# Optimal tier count for random-pair wirelength

## Statement

A square circuit of side $L$ is folded into $N$ equal square tiers, stacked at spacing $h$ and joined by through-silicon vias and bond pads. Folding shortens the in-plane part of a connection and adds a vertical part. Define

$$\lambda=\frac{L}{h},\qquad N_0=\lambda^{2/3},\qquad \ell_0=(L^2h)^{1/3}=hN_0 .$$

Under the premises of the next section, four results hold.

**Mean length.** The mean Manhattan distance between two random points of the stack is

$$\ell(N)=\frac{2L}{3\sqrt N}+\frac{h\,(N^2-1)}{3N}. \tag{1}$$

**Continuous optimum.** Let $N\ge 1$ be a real variable. For $\lambda\le 2$ the minimum of $\ell$ is at $N=1$. For $\lambda>2$ it is at the unique root $N_*>1$ of

$$N_*^{3/2}+N_*^{-1/2}=\lambda . \tag{2}$$

**Integer optimum.** Define the thresholds $\Lambda_0=0$ and

$$\Lambda_N=\frac{N^2+N+1}{2}\left(\frac{1}{\sqrt N}+\frac{1}{\sqrt{N+1}}\right),\qquad N=1,2,\dots \tag{3}$$

The best whole number of tiers, $N_{\rm opt}$, is the $N$ for which $\Lambda_{N-1}<\lambda<\Lambda_N$. At $\lambda=\Lambda_N$ the counts $N$ and $N+1$ give the same length.

**Large circuits.** As $L/h\to\infty$,

$$N_*=N_0-\frac{2}{3N_0}+O(N_0^{-3}),\qquad \ell(N_{\rm opt})=\ell_0\left[1+O(N_0^{-2})\right]. \tag{4}$$

For $L\gg h$ the minimum therefore lies near $(L/h)^{2/3}$ tiers, and the least mean length is close to $(L^2h)^{1/3}$.

## Premises

1. **Conserved area.** The total circuit area is $L^2$ for every $N$, and vertical connections take up none of it. Each tier is a square of side $a=L/\sqrt N$.
2. **Uniform stack.** The tiers lie directly above one another with their edges aligned along $x$ and $y$. Tier $i$ is the plane $z=ih$, with $i=1,\dots,N$. The spacing $h$ comprises the thinned substrate, its wiring and the bond layer, and does not depend on $N$.
3. **Random pairs.** The two ends of a connection are independent, and each is uniformly distributed over the whole circuit area. This holds for every $N$, so the placement is not adapted to the connections.
4. **Manhattan routing.** A connection runs parallel to the axes without detours and can change tier at any lateral position. Its length is $|x_1-x_2|+|y_1-y_2|+|z_1-z_2|$.
5. **Objective.** The quantity minimised is the mean of this geometric length, with equal weight on vertical and in-plane segments, at fixed $L$ and $h$.

These premises are the range of validity of equations (1) to (4).

## Proof

### Step 1: the in-plane distance

The tiers have equal areas and the same outline. By premise 3, each end therefore has a tier index uniform on $1,\dots,N$ and coordinates $x$ and $y$ uniform on $[0,a]$, whatever its tier. The mean of a sum is the sum of the means, so the three terms of premise 4 can be averaged separately.

The pair $(x_1,x_2)$ has the constant density $1/a^2$. The regions $x_1>x_2$ and $x_2>x_1$ contribute equally, which gives

$$\langle|x_1-x_2|\rangle=\frac{2}{a^2}\int_0^a\!dx_1\int_0^{x_1}(x_1-x_2)\,dx_2=\frac{2}{a^2}\int_0^a\frac{x_1^2}{2}\,dx_1=\frac a3 .$$

The same calculation applies to $y$. With $a=L/\sqrt N$, the mean in-plane length is

$$\ell_\parallel=\frac{2a}{3}=\frac{2L}{3\sqrt N}. \tag{5}$$

### Step 2: the vertical distance

Let interface $k$ lie between tiers $k$ and $k+1$, for $k=1,\dots,N-1$. A connection crosses it when one end is among the $k$ tiers below and the other is among the $N-k$ tiers above. The ends are independent and either can be the lower one, so the crossing probability is

$$p_k=2\,\frac kN\,\frac{N-k}{N}. \tag{6}$$

A connection between tiers $i$ and $j$ crosses $|i-j|$ interfaces. The mean of $|i-j|$ is thus the sum of the $p_k$. The formulas for the sums of the first $N-1$ integers and of their squares give

$$\langle|i-j|\rangle=\frac{2}{N^2}\left[N\,\frac{N(N-1)}{2}-\frac{(N-1)N(2N-1)}{6}\right]=\frac{(N-1)\,[3N-(2N-1)]}{3N}=\frac{N^2-1}{3N}.$$

Each crossing adds a length $h$, so the mean vertical length is

$$\ell_\perp=\frac h3\left(N-\frac1N\right). \tag{7}$$

Adding (5) and (7) proves (1). For $N=1$ the vertical part vanishes, leaving the planar value $\ell(1)=2L/3$.

### Step 3: the continuous minimum

Differentiating (1) with respect to $N$ gives

$$\frac{d\ell}{dN}=-\frac{L}{3N^{3/2}}+\frac h3\left(1+\frac1{N^2}\right)=\frac{h}{3N^{3/2}}\,\bigl[g(N)-\lambda\bigr], \tag{8}$$

where $g(N)=N^{3/2}+N^{-1/2}$. The slope has the sign of $g-\lambda$. Since

$$g'(N)=\frac{3N^2-1}{2N^{3/2}}>0\qquad (N\ge1),$$

the function $g$ rises strictly from $g(1)=2$, and it grows without bound.

If $\lambda\le2$, the slope is positive for all $N>1$ and the minimum is at $N=1$. If $\lambda>2$, the equation $g(N)=\lambda$ has one root $N_*>1$. The length falls for $N<N_*$ and rises for $N>N_*$, so this root is the global minimum on $N\ge1$. This proves (2). It also shows that $N_{\rm opt}$ is obtained by rounding $N_*$ either down or up.

### Step 4: the integer minimum

Integrating (8) from $N$ to $N+1$ gives the change of length on adding one tier:

$$\ell(N+1)-\ell(N)=\frac h3\,(v_N-\lambda w_N),$$

with

$$v_N=\int_N^{N+1}\frac{g(n)}{n^{3/2}}\,dn=\frac{N^2+N+1}{N(N+1)},\qquad w_N=\int_N^{N+1}\frac{dn}{n^{3/2}}=2\left(\frac1{\sqrt N}-\frac1{\sqrt{N+1}}\right).$$

Because $w_N>0$, the added tier shortens the mean length if $\lambda>v_N/w_N$ and lengthens it if $\lambda<v_N/w_N$. Multiply the numerator and denominator of this ratio by $N^{-1/2}+(N+1)^{-1/2}$. The denominator becomes $2/[N(N+1)]$, and the ratio becomes $\Lambda_N$ of (3).

By its integral form, $\Lambda_N$ is an average of the increasing function $g$ over $[N,N+1]$ with a positive weight. Hence

$$g(N)<\Lambda_N<g(N+1),$$

and the thresholds increase strictly and without bound. If $\Lambda_{N-1}<\lambda<\Lambda_N$, every added tier up to the $N$th shortens the mean length and every later one lengthens it. This proves the integer rule. In particular, two tiers give a shorter mean length than one when $L/h$ exceeds $\Lambda_1$, which is 2.56.

### Step 5: the tier count for large $L/h$

Take $\lambda>2$. Equation (2) can be written $N_*^{3/2}(1+N_*^{-2})=\lambda$. Raising both sides to the power $2/3$ gives

$$N_0=N_*\left(1+N_*^{-2}\right)^{2/3}.$$

For $t>0$ the function $(1+t)^{2/3}$ exceeds 1 and, being concave, lies below its tangent $1+2t/3$. Therefore

$$0<N_0-N_*<\frac{2}{3N_*}<\frac23 . \tag{9}$$

So $N_*$ grows without bound together with $N_0$, and the binomial series gives $N_0=N_*+2/(3N_*)+O(N_*^{-3})$. By (9), $1/N_*=1/N_0+O(N_0^{-3})$. Substituting this into the series proves the first part of (4).

### Step 6: the length for large $L/h$

Put $u=N/N_0$. Since $L/\sqrt{N_0}=hN_0=\ell_0$, equation (1) becomes

$$\ell(N)=\ell_0\,f(u)-\frac{h}{3N},\qquad f(u)=\frac13\left(\frac{2}{\sqrt u}+u\right). \tag{10}$$

With $s=\sqrt u$,

$$f-1=\frac{s^3-3s+2}{3s}=\frac{(s-1)^2(s+2)}{3s}\ge0 . \tag{11}$$

Using $f\ge1$ in (10) at $N=N_*$ gives a lower bound on the minimum. The minimum cannot exceed the value at $N=N_0$, where $f=1$, and this gives an upper bound:

$$\ell_0-\frac{h}{3N_*}\le\ell(N_*)\le\ell_0-\frac{h}{3N_0}. \tag{12}$$

The integer $N_{\rm opt}$ differs from $N_*$ by less than 1, so by (9) it differs from $N_0$ by less than $5/3$. At this tier count $u-1=O(N_0^{-1})$, and (11) gives $f-1=O(N_0^{-2})$. The last term of (10), divided by $\ell_0$, has magnitude $1/(3N_0N_{\rm opt})$, which is of the same order. This proves the second part of (4).

## Consequences

**Shape of the stack.** Assign a height $h$ to each tier. The stack then has the volume $a^2Nh=L^2h$ for every $N$. At $N=N_0$ its side $a$ and its height $Nh$ both equal $\ell_0$, so it is a cube. To leading order each of the three directions contributes $\ell_0/3$ to the mean length.

**Gain from thinning.** To leading order, optimal folding divides the planar length by

$$\frac{\ell(1)}{\ell_0}=\frac23\left(\frac Lh\right)^{1/3}.$$

Halving the tier spacing multiplies $\ell_0$ by $2^{-1/3}$ and $N_0$ by $2^{2/3}$.

**Width of the minimum.** The derivative $f'(u)=(1-u^{-3/2})/3$ is negative for $u<1$ and positive for $u>1$. On the interval $1/2\le u\le2$ the largest value of $f$ is therefore at an end point. The end values are 1.109 at $u=1/2$ and 1.138 at $u=2$. By (10), any tier count within a factor of two of $N_0$ gives a mean length below 1.138 times $\ell_0$, to the figures shown.

**Load on the central interface.** For even $N$, equation (6) is largest at $k=N/2$, where $p_k=1/2$. Of $M$ random connections, on average $M/2$ pass through this interface, whose area is $L^2/N$. The mean number of vertical connections per unit area there is $MN/(2L^2)$, which grows in proportion to the tier count.

## Numerical illustration

Take a model circuit that obeys premises 1 to 5, with a side $L$ of 20 mm and a tier spacing $h$ of 10 µm. The ratio $\lambda$ is 2000. The leading-order formulas give a tier count $N_0$ of 158.740 and a length $\ell_0$ of 1.58740 mm.

Solving (2) gives a continuous optimum $N_*$ of 158.736. The length there lies 21.0 nm below $\ell_0$, within the bounds (12).

The two integer candidates are 158 and 159. Their thresholds (3) are 1995.5 and 2014.4. Since $\lambda$ lies between these values, $N_{\rm opt}$ is 159. Equations (5), (7) and (1) give the following lengths.

| Tiers $N$ | Tier side $a$ (mm) | $\ell_\parallel$ (mm) | $\ell_\perp$ (mm) | $\ell$ (mm) |
|---|---|---|---|---|
| 1 | 20.000 | 13.333 | 0 | 13.333 |
| 4 | 10.000 | 6.667 | 0.0125 | 6.679 |
| 16 | 5.000 | 3.333 | 0.0531 | 3.386 |
| 64 | 2.500 | 1.667 | 0.2133 | 1.880 |
| 159 | 1.586 | 1.057 | 0.5300 | 1.587 |
| 400 | 1.000 | 0.667 | 1.3333 | 2.000 |

The optimal stack has a side of 1.586 mm and a height $N_{\rm opt}h$ of 1.590 mm, and a connection crosses on average 53.0 interfaces. Its mean length of 1.59 mm is shorter than the planar 13.3 mm by a factor of 8.40. More than half of the reduction $\ell(1)-\ell(N_{\rm opt})$, namely 57 percent, is already obtained with 4 tiers.

How does the gain from folding run out as tiers are added? The plot shows the mean length (1) and its parts (5) and (7) against $N$, treated as a real variable on a logarithmic axis, for $L$ of 20 mm and $h$ of 10 µm. The in-plane part falls as $N^{-1/2}$ while the vertical part grows almost in proportion to $N$, so their sum drops steeply at first, passes through a broad minimum close to $\ell_0$ near $N_0$, and then rises again.

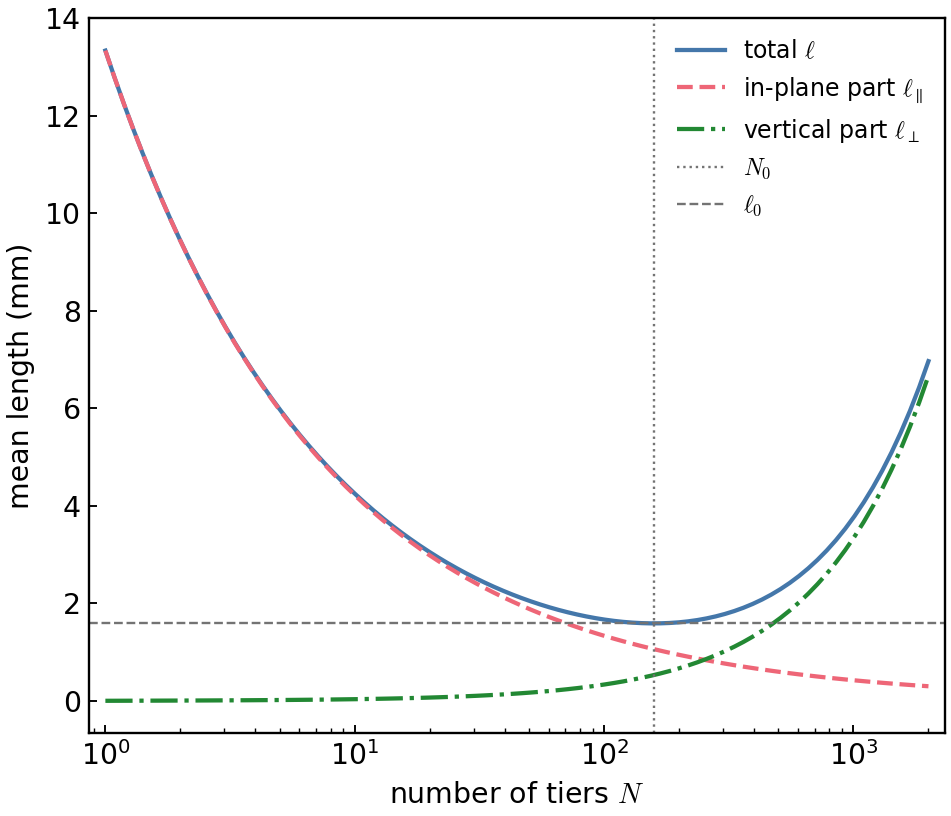

